\section*{Jaccard theory of the dielectric relaxation of ice}

\subsection*{Statement}

In ice the hydrogen arrangement changes by the motion of four kinds of defect: the ions H$_3$O$^+$ and OH$^-$, and the Bjerrum defects D (a bond with two hydrogens) and L (a bond with none). Let $\sigma_i$ be the summed partial conductivity of the ions and $\sigma_B$ that of the Bjerrum defects. The effective charges are $\pm e_i$ for the ions and $\pm e_B$ for D and L, and $e$ is the elementary charge. Under premises 1--5 below,
\begin{equation}
e_i+e_B=e,\qquad \sigma_\infty=\sigma_i+\sigma_B,\qquad
\frac{e^2}{\sigma_s}=\frac{e_i^2}{\sigma_i}+\frac{e_B^2}{\sigma_B},
\label{cond}
\end{equation}
\begin{equation}
\frac1{\tau_D}=\Phi\left(\frac{\sigma_i}{e_i^2}+\frac{\sigma_B}{e_B^2}\right),\qquad
\Phi=\frac{8}{\sqrt3}\,k_BT\,r_{OO}.
\label{tau}
\end{equation}
Here $\sigma_\infty$ and $\sigma_s$ are the conductivities far above and far below the relaxation frequency, $\tau_D$ is the Debye relaxation time, and $r_{OO}$ is the distance between neighbouring oxygens. The complex relative permittivity is
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+\frac{\Delta\varepsilon}{1+i\omega\tau_D}+\frac{\sigma_s}{i\omega\varepsilon_0},
\qquad
\Delta\varepsilon=\frac{(e_B-we)^2}{\varepsilon_0\Phi},
\label{eps}
\end{equation}
where $w$ is the ionic share of the relaxation rate,
\begin{equation}
w=\frac{\sigma_i/e_i^2}{\sigma_i/e_i^2+\sigma_B/e_B^2}.
\label{share}
\end{equation}
For majority Bjerrum carriers, meaning $w\to0$, the relaxation strength becomes
\begin{equation}
\varepsilon_s-\varepsilon_\infty=\Delta\varepsilon\to\frac{e_B^2}{\varepsilon_0\Phi}.
\label{maj}
\end{equation}

\textbf{Conventions.} SI units are used, and $\varepsilon_0$ is the vacuum permittivity. Fields vary as $e^{+i\omega t}$, so that $\varepsilon=\varepsilon'-i\varepsilon''$ with $\varepsilon''>0$ for loss. The static value $\varepsilon_s$ is the low-frequency limit of $\varepsilon$ after the term in $\sigma_s$ has been subtracted.

\subsection*{Premises}

\begin{enumerate}
\item The oxygens form an ideal tetrahedral net of the hexagonal (wurtzite) type. Each has four neighbours at distance $r_{OO}$. The net splits into two sublattices, A and B, such that every bond joins an A oxygen to a B oxygen.
\item Away from defects the ice rules hold: each bond carries one hydrogen, and each oxygen has two hydrogens near it. All arrangements that obey these rules have the same energy.
\item Correlations between bonds are passed on from oxygen to oxygen as on a branching tree; closed rings of bonds are left out of the count.
\item The defects are dilute, their densities are uniform and constant in time, and their drift is linear in the force.
\item The macroscopic field $\mathbf E$ is weak and acts on the effective charges. All faster polarisation is contained in a constant $\varepsilon_\infty$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1. The configuration vector.}
Let $\mathbf u_b$ be the unit vector along bond $b$ from its A to its B oxygen. Put $s_b=+1$ if the hydrogen lies near B, $s_b=-1$ if it lies near A, and $s_b=0$ if the bond holds a D or L defect. In a volume $V$ define
\begin{equation}
\boldsymbol\Omega=\frac{r_{OO}}{2V}\sum_b s_b\mathbf u_b .
\label{omega}
\end{equation}
A hydrogen that changes from one end of its bond to the other changes $V\boldsymbol\Omega$ by a vector of length $r_{OO}$, which points along the hydrogen's displacement.

Now let a defect traverse a bond from oxygen O$_1$ to oxygen O$_2$.
\begin{itemize}
\item H$_3$O$^+$: the hydrogen passes from the O$_1$ end to the O$_2$ end, along the motion.
\item OH$^-$: the hydrogen passes from the O$_2$ end to the O$_1$ end, against the motion.
\item D: a second hydrogen enters at the O$_1$ end, and the one at the O$_2$ end then turns away. The bond is left with its hydrogen at O$_1$ instead of O$_2$, a change against the motion.
\item L: the hydrogen at the O$_1$ end turns away, and one then enters at the O$_2$ end, a change along the motion.
\end{itemize}
A defect $k$ displaced by $\delta\mathbf r$ therefore changes the configuration vector by
\begin{equation}
\delta\boldsymbol\Omega=\frac{\eta_k\,\delta\mathbf r}{V},\qquad
\eta=+1,\,-1,\,-1,\,+1\ \ \text{for H$_3$O$^+$, OH$^-$, D, L}.
\label{eta}
\end{equation}
With $\mathbf j_k$ the number flux density of defect $k$, summation over all defects gives
\begin{equation}
\dot{\boldsymbol\Omega}=\sum_k\eta_k\mathbf j_k .
\label{omdot}
\end{equation}

\paragraph{Step 2. The sum of the charges.}
Send one H$_3$O$^+$ along a chain of bonds, and then one D defect along the same chain in the same direction. By \eqref{eta} the second passage undoes the bond changes of the first, so the chain returns to its original arrangement. In the first passage each hydrogen crosses its bond; in the second it is carried round its oxygen to the next bond. One proton has thus been passed along the whole chain, and the transported charge is $e$. The two defects carried $e_i+e_B$, hence $e_i+e_B=e$.

\paragraph{Step 3. Fluctuations of the configuration vector.}
Take the net without defects. Two of the four bonds at any oxygen have $s=+1$ and two have $s=-1$. If one bond has the value $s_0$, the other three sum to $-s_0$. They are equivalent, so each has the conditional mean $-s_0/3$. On the tree this rule is repeated at each oxygen, and two bonds separated by $n$ oxygens have the correlation
\begin{equation}
\langle s_0s_n\rangle=\left(-\tfrac13\right)^n .
\label{corr}
\end{equation}
The four vectors $\mathbf u$ at an oxygen sum to zero, so the three bonds that continue from a bond $\mathbf u_0$ have the vector sum $-\mathbf u_0$. Repeating this, all bonds reached through $n$ oxygens on one side have the vector sum $(-1)^n\mathbf u_0$. With the weights \eqref{corr} and both sides of the bond counted,
\begin{equation}
\sum_{b'}\langle s_bs_{b'}\rangle\mathbf u_{b'}=\kappa\,\mathbf u_b,\qquad
\kappa=1+2\sum_{n=1}^{\infty}3^{-n}=2 .
\label{kappa}
\end{equation}

For the four tetrahedral directions at one oxygen, $\sum\mathbf u\mathbf u^{T}=\frac43\,\mathbf 1$. Let $N$ be the number of oxygens in $V$. Half of them are of type A, and each bond belongs to one A oxygen, so the sum of $\mathbf u_b\mathbf u_b^{T}$ over all bonds is $\frac{2N}{3}\mathbf 1$. From \eqref{omega} and \eqref{kappa}, each Cartesian component then has the variance
\begin{equation}
\langle\Omega_x^2\rangle=\frac{r_{OO}^2}{4V^2}\,\frac{2N\kappa}{3}
=\frac{n_O\,r_{OO}^2\,\kappa}{6V},\qquad n_O=\frac NV .
\label{var}
\end{equation}
The hexagonal cell has the edges $a=\sqrt{8/3}\,r_{OO}$ and $c=\frac83r_{OO}$ and holds four oxygens, which gives
\begin{equation}
n_O=\frac{4}{(\sqrt3/2)\,a^2c}=\frac{3\sqrt3}{8\,r_{OO}^3}.
\label{density}
\end{equation}

\paragraph{Step 4. The coefficient $\Phi$.}
All allowed arrangements have equal energy, so the free energy of a given $\boldsymbol\Omega$ comes from the number of arrangements. No direction is preferred at $\boldsymbol\Omega=0$, and to second order the free energy density is
\begin{equation}
f(\boldsymbol\Omega)=f(0)+\tfrac12\Phi\,\Omega^2 .
\label{free}
\end{equation}
The probability of $\boldsymbol\Omega$ is proportional to $\exp(-Vf/k_BT)$, a Gaussian whose variance per component is $k_BT/(V\Phi)$. Equating this to \eqref{var} and inserting \eqref{density},
\begin{equation}
\Phi=\frac{6k_BT}{n_O\,r_{OO}^2\,\kappa}=\frac{16}{\sqrt3\,\kappa}\,k_BT\,r_{OO}
=\frac{8}{\sqrt3}\,k_BT\,r_{OO}.
\label{phi}
\end{equation}
The numerical coefficient is 4.62. It is inversely proportional to $\kappa$: a correlation sum of $12/5$ in place of the tree value 2 would lower it to 3.85. The steps that follow use $\Phi$ as a symbol and hold for either value.

\paragraph{Step 5. Forces and fluxes.}
A displacement $\delta\mathbf r$ of defect $k$ changes the free energy $Vf$ by $V\Phi\boldsymbol\Omega\cdot\delta\boldsymbol\Omega=\eta_k\Phi\boldsymbol\Omega\cdot\delta\mathbf r$, according to \eqref{eta}. The configuration thus exerts the force $-\eta_k\Phi\boldsymbol\Omega$ on the defect, in addition to the electric force $e_k\mathbf E$, where $e_k$ carries its sign. Let defect $k$ have the density $n_k$ and the positive mobility $\mu_k$. Its drift velocity is $\mu_k/|e_k|$ times the force, and its partial conductivity is $\sigma_k=n_k|e_k|\mu_k$. Hence
\begin{equation}
\mathbf j_k=\frac{\sigma_k}{e_k^2}\left(e_k\mathbf E-\eta_k\Phi\boldsymbol\Omega\right).
\label{jk}
\end{equation}

Collect the ions in $\mathbf j_i=\mathbf j_{\mathrm{H_3O}}-\mathbf j_{\mathrm{OH}}$ and the Bjerrum defects in $\mathbf j_B=\mathbf j_D-\mathbf j_L$. Within each pair both the charge and $\eta$ change sign, so the contributions add. With the abbreviations $a_i=\sigma_i/e_i^2$ and $a_B=\sigma_B/e_B^2$, and with components taken along the field,
\begin{equation}
j_i=a_i(e_iE-\Phi\Omega),\qquad j_B=a_B(e_BE+\Phi\Omega).
\label{pair}
\end{equation}
The opposite signs of $\Phi\Omega$ express the coupling: ionic transport builds up a configuration that opposes further ionic transport and favours Bjerrum transport.

\paragraph{Step 6. The relaxation time.}
Equation \eqref{omdot} reads $\dot\Omega=j_i-j_B$. Inserting \eqref{pair},
\begin{equation}
\dot\Omega=(a_ie_i-a_Be_B)E-\Phi(a_i+a_B)\Omega .
\label{ode}
\end{equation}
This is a linear first-order equation with the decay rate $1/\tau_D=\Phi(a_i+a_B)$, which is \eqref{tau}.

\paragraph{Step 7. The two limiting conductivities.}
The current density is
\begin{equation}
J=e_ij_i+e_Bj_B=(\sigma_i+\sigma_B)E-(a_ie_i-a_Be_B)\Phi\Omega .
\label{J}
\end{equation}
At frequencies far above $1/\tau_D$ the configuration cannot follow the field. Then $\Omega\to0$ and $\sigma_\infty=\sigma_i+\sigma_B$.

In a constant field the steady state has $\dot\Omega=0$, so $\Phi\Omega=(a_ie_i-a_Be_B)E/(a_i+a_B)$. Equation \eqref{J} then gives
\begin{align}
\sigma_s&=a_ie_i^2+a_Be_B^2-\frac{(a_ie_i-a_Be_B)^2}{a_i+a_B}\notag\\
&=\frac{a_ia_B(e_i^2+e_B^2+2e_ie_B)}{a_i+a_B}=\frac{e^2a_ia_B}{a_i+a_B}.
\label{sig}
\end{align}
The last form uses $e_i+e_B=e$. Its reciprocal is $e^2/\sigma_s=1/a_i+1/a_B$, which is the third relation in \eqref{cond}. The first line also shows that
\begin{equation}
\sigma_\infty-\sigma_s=\frac{(a_ie_i-a_Be_B)^2}{a_i+a_B}\ge0 .
\label{diff}
\end{equation}

\paragraph{Step 8. The permittivity.}
For a field varying as $e^{i\omega t}$, equation \eqref{ode} gives
\begin{equation}
\Omega=\frac{(a_ie_i-a_Be_B)E}{i\omega+1/\tau_D}.
\label{omw}
\end{equation}
Put this into \eqref{J} and use $\Phi=1/[\tau_D(a_i+a_B)]$ together with \eqref{diff}:
\begin{equation}
\sigma(\omega)=\frac JE=\sigma_\infty-\frac{\sigma_\infty-\sigma_s}{1+i\omega\tau_D}
=\sigma_s+(\sigma_\infty-\sigma_s)\frac{i\omega\tau_D}{1+i\omega\tau_D}.
\label{sw}
\end{equation}
The total current density, defect current plus displacement current, is $i\omega\varepsilon_0\varepsilon(\omega)E=i\omega\varepsilon_0\varepsilon_\infty E+\sigma(\omega)E$. Division by $i\omega\varepsilon_0E$ yields the form \eqref{eps} with
\begin{equation}
\Delta\varepsilon=\frac{\tau_D(\sigma_\infty-\sigma_s)}{\varepsilon_0}
=\frac{1}{\varepsilon_0\Phi}\left(\frac{a_ie_i-a_Be_B}{a_i+a_B}\right)^2 .
\label{strength}
\end{equation}
Since $w=a_i/(a_i+a_B)$, the bracket equals $we_i-(1-w)e_B=we-e_B$. This proves the expression for $\Delta\varepsilon$ in \eqref{eps}, and \eqref{maj} follows for $w\to0$. $\blacksquare$

\subsection*{Consequences}

\textbf{Charging current.} Let a constant field $E$ be applied at $t=0$ to ice with $\Omega=0$. Equations \eqref{ode} and \eqref{J} give
\begin{equation}
J(t)=\left[\sigma_s+(\sigma_\infty-\sigma_s)e^{-t/\tau_D}\right]E .
\label{charge}
\end{equation}
The area under the decaying part is $\tau_D(\sigma_\infty-\sigma_s)E=\varepsilon_0\Delta\varepsilon E$, the polarisation that relaxes.

\textbf{Roles of the carriers.} For $w\to0$ the majority Bjerrum defects set the relaxation rate, $1/\tau_D\to\Phi\sigma_B/e_B^2$, while the minority ions set the steady current, $\sigma_s\to(e/e_i)^2\sigma_i$.

\textbf{Vanishing dispersion.} The strength $\Delta\varepsilon$ is zero at $w=e_B/e$, which is the condition $\sigma_i/e_i=\sigma_B/e_B$. The two kinds of defect then change the configuration at equal and opposite rates.

The ionic share $w$ runs from 0 to 1 in the plot of the relaxation strength $\Delta\varepsilon$, which is divided by its majority Bjerrum limit $e_B^2/(\varepsilon_0\Phi)$; $\Phi$ is held fixed and the charge ratio is assumed to be $e_B/e=$ 0.4. The strength falls from this limit to zero at $w=e_B/e$, then rises again to 2.25 times the limit at $w=1$, where the ions alone set the relaxation rate.

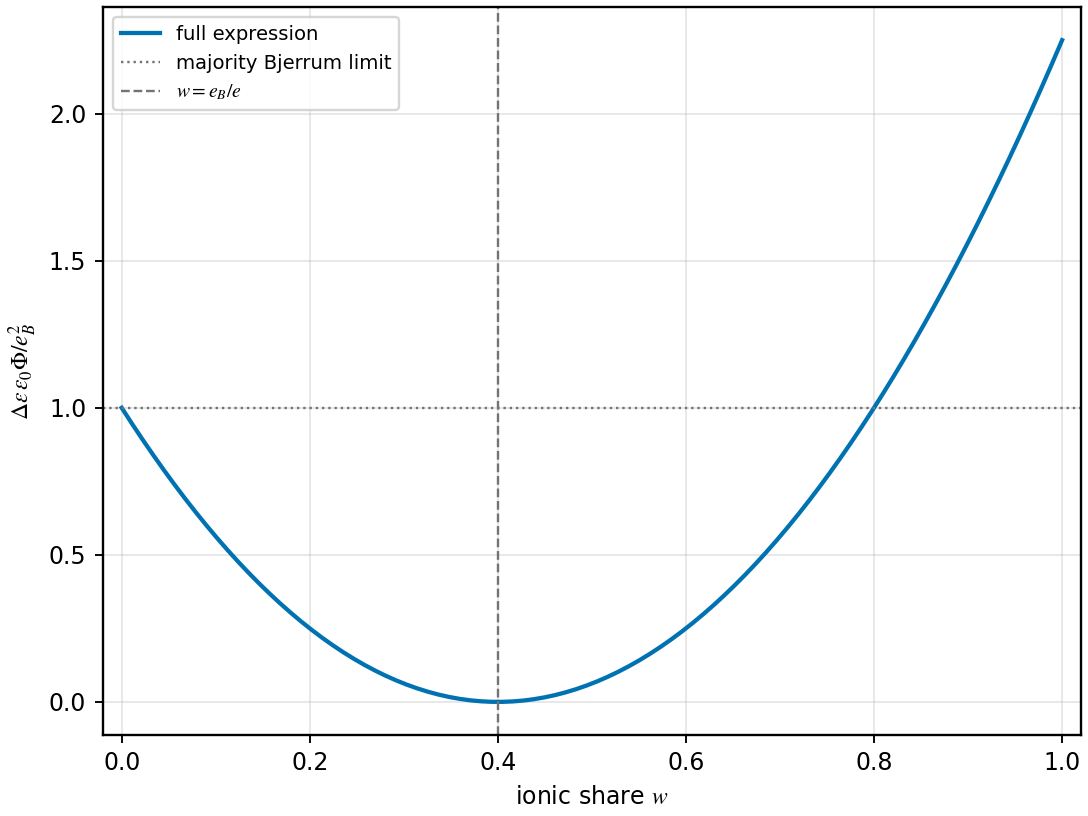

\subsection*{Numerical illustration: a model of KOH-doped ice}

Consider KOH-doped ice at 80 K, above the transition to ice XI, and describe its hydrogen arrangement by premises 2 and 3. In the model each active KOH unit supplies one OH$^-$ ion and one L defect. Their charges sum to $-e_i-e_B=-e$ and balance the charge of K$^+$. Other defects are left out.

The following parameters are assumed: $r_{OO}=$ 2.75 \AA; $e_B/e=$ 0.4, so that $e_i/e=$ 0.6; a density of 10¹⁷ cm$^{-3}$ for each kind of defect; a mobility of 4 × 10⁻¹⁰ cm$^2$\,V$^{-1}$\,s$^{-1}$ for L and of 4 × 10⁻¹² cm$^2$\,V$^{-1}$\,s$^{-1}$ for OH$^-$. The results belong to this model.

\begin{enumerate}
\item Equation \eqref{phi} gives $\Phi=$ 8.76 meV\,nm.
\item The partial conductivities $n_k|e_k|\mu_k$ are $\sigma_B=$ 2.56 × 10⁻¹⁰ S/m and $\sigma_i=$ 3.85 × 10⁻¹² S/m. The ionic share \eqref{share} is $w=$ 0.00662, so the Bjerrum defects are the majority carriers.
\item Equation \eqref{tau} gives $\tau_D=$ 11.3 s. The Debye part of the loss, proportional to $\omega\tau_D/(1+\omega^2\tau_D^2)$, peaks at $\omega\tau_D=1$, that is, at the frequency $1/(2\pi\tau_D)=$ 0.0140 Hz.
\item Equation \eqref{cond} gives $\sigma_\infty=$ 2.60 × 10⁻¹⁰ S/m and $\sigma_s=$ 1.06 × 10⁻¹¹ S/m.
\item The majority formula \eqref{maj} gives $\varepsilon_s-\varepsilon_\infty=$ 331. The full expression \eqref{eps} gives 320, which is lower by 3.3\,\%.
\item At $\omega\tau_D=1$ the Debye part contributes $\Delta\varepsilon/2=$ 160 to $\varepsilon''$, and the steady conduction contributes $\sigma_s\tau_D/\varepsilon_0=$ 13.6. The total loss is $\varepsilon''=$ 173.
\end{enumerate}